Question: Equal lines and spaces from dual-tone development: what sets the threshold ratio?

I have an ArF immersion image at 80 nm pitch with modulation V = 0.9. I want to double the pattern with one exposure and two developments. What threshold ratio do I need, and how does the result scale with pitch, modulation and dose?

Answer:

The ratio is (1 + V/√2)/(1 − V/√2), which is 4.50 for your image. It depends on V alone.

Premises: the dose is D[1 + V cos(2πx/P)], with mean D and 0 < V ≤ 1. Thresholds are sharp. One development removes resist above dose Eᵤ, the other removes resist below Eₗ < Eᵤ.

Dimensional analysis

The quantities w (a width), P, D, Eᵤ, Eₗ and V involve two dimensions, length and dose. That leaves four groups: w/P, Eᵤ/D, Eₗ/D and V.

Let the edges lie at phases a and b, with 0 < a < b < π. Each period then holds a bright space 2a, a dark space 2π − 2b and two lines b − a. Setting all four equal gives a = π/4 and b = 3π/4, so

Eᵤ/D = 1 + V/√2
Eₗ/D = 1 − V/√2

and every width is P/4. For your image the thresholds are 1.64 and 0.364 times the mean dose, and the widths are 20 nm.

Pitch

At fixed V, widths grow in proportion to P and the ratio r stays put. Small and large P therefore bring no correction and no crossover.

Modulation, with thresholds matched to each V

Small V: r ≈ 1 + V√2 + V²
V near 1: r ≈ 3 + 2√2 − (8 + 6√2)(1 − V)

The first follows from (1 + u)/(1 − u) = 1 + 2(u + u² + …) with u = V/√2. The second uses dr/dV = √2/(1 − u)² at V = 1.

Take the crossover as the point where the two straight-line asymptotes meet, dropping V² from the first. This gives V = (4 + √2)/7 = 0.773. Your V lies above it.

Dose, with thresholds fixed

Let s be the mean dose divided by its matched value (Eᵤ + Eₗ)/2. The edges obey

cos a = [(1 + u)/s − 1]/V
cos b = [(1 − u)/s − 1]/V

For s = 1 + ε with small ε, differentiating gives these width changes:

each line: −Pε/π
bright space: +(Pε/π)(√2/V + 1)
dark space: −(Pε/π)(√2/V − 1)

The line change does not depend on V, while both space changes grow as 1/V at small V. For an assumed overdose of 1 %, to first order each line narrows by 0.25 nm, the bright space widens by 0.65 nm and the dark space narrows by 0.15 nm.

The relative mean dose s is varied around its matched value in the plot, with P = 80 nm, V = 0.9 and both thresholds held fixed. All widths meet at 20 nm for s = 1. Away from that point the bright space changes most, and it shrinks ever more steeply towards low dose.

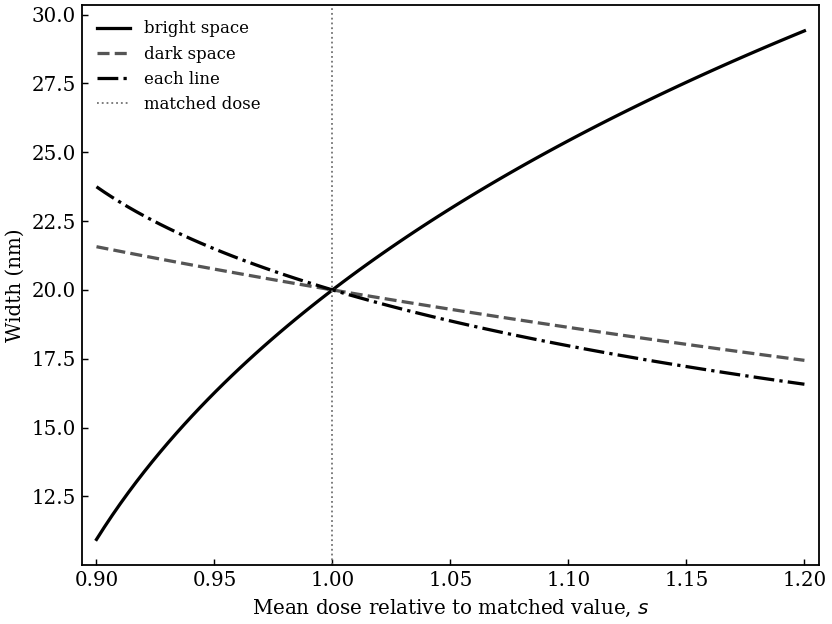

Doubling ends where a space closes:

bright space closes at s₋ = (1 + u)/(1 + V) = 0.861
dark space closes at s₊ = (1 − u)/(1 − V) = 3.64

Just inside these crossovers, at s = s₋(1 + η) or s = s₊(1 − η) with small η > 0, expanding the cosine gives

bright space ≈ (P/π)√[2(1 + V)η/V]
dark space ≈ (P/π)√[2(1 − V)η/V], for V < 1

Outside the window, one line per period remains at first. It vanishes for s below (1 − u)/(1 + V) = 0.191, where the whole image is under Eₗ, and for s above (1 + u)/(1 − V) = 16.4, where it is all over Eᵤ.

For small V the window shrinks to s ≈ 1 ± (1 − 1/√2)V. As V → 1, s₊ grows as (1 − 1/√2)/(1 − V), while s₋ tends to (2 + √2)/4.